# Linear response of three gradient-corrected kinetic-energy functionals

We compare the static density response of three kinetic-energy functionals with the exact (Lindhard) response of a uniform, noninteracting, spin-unpolarized electron gas at zero temperature. For a weak perturbation of wave number $q = 2k_F\eta$, where $k_F$ is the Fermi wave number, each functional gives a response proportional to $1/(1+3\lambda\eta^2)$. These responses differ only in $\lambda$. In the second-order gradient expansion (GE2) and in Thomas–Fermi plus von Weizsäcker (TF + vW), $\lambda$ is the weight of the von Weizsäcker term. For APBEK, a generalized-gradient functional, it is the equivalent weight, set by the small-gradient limit of the enhancement factor. Each functional is the most accurate in one range of $\eta$, with the handovers at the two crossings that bound the lowest curve in Fig. 1. For the slowest perturbations GE2 is best. Its error grows from about 0.03% at the left edge to 1.2% at $\eta = 0.5$, a factor of 40 for a factor of 2.5 in $\eta$. This implies a power of $\ln 40/\ln 2.5 \approx 4$, as expected when the $\eta^2$ term is exact and the $\eta^4$ term is missing.

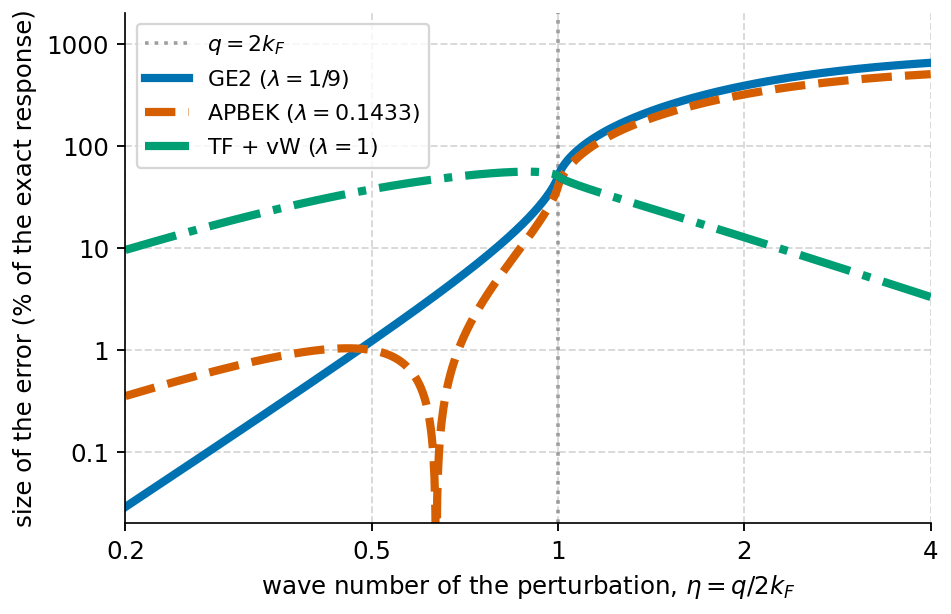

**Figure 1.** Magnitude of the relative error in the linear density response of the uniform electron gas, for GE2 (solid), APBEK (dashed) and TF + vW (dash-dotted). Both axes are logarithmic. The dotted line marks $q = 2k_F$, the diameter of the Fermi sphere. The sign of the error is not shown: GE2 overestimates the response throughout, TF + vW underestimates it throughout, and APBEK changes from under- to overestimation at its sharp minimum.

APBEK gives up the exact $\eta^2$ coefficient and is therefore worse than GE2 at the left of the figure, but its larger $\lambda$ offsets part of the missing higher-order terms. At the sharp minimum the compensation is complete. The weight needed for an exact response at a given $\eta$ is

$$\lambda_{\mathrm{eff}}(\eta) = \frac{1/L(\eta)-1}{3\eta^2},$$

where $L$ is the exact response divided by its $\eta \to 0$ limit. The minimum thus marks the wave number at which $\lambda_{\mathrm{eff}} = 0.1433$. At $\eta = 1$, where $L = 1/2$, the required weight is already $1/3$, more than twice the APBEK value, and the advantage of APBEK is nearly spent. There GE2 and TF + vW miss by the same 50% in opposite directions, since their weights give responses of $3/4$ and $1/4$ on the scale of $L$.

Beyond $2k_F$ the order is reversed. The exact response approaches $1/(3\eta^2)$, which requires $\lambda = 1$, so only the TF + vW error falls towards zero. For the other two the relative error tends to $1/\lambda - 1$, or 800% for GE2 and about 600% for APBEK; both curves are still rising towards these limits at the right edge. A constant $\lambda$ can therefore be chosen for slow or for rapid density variations, but not for both.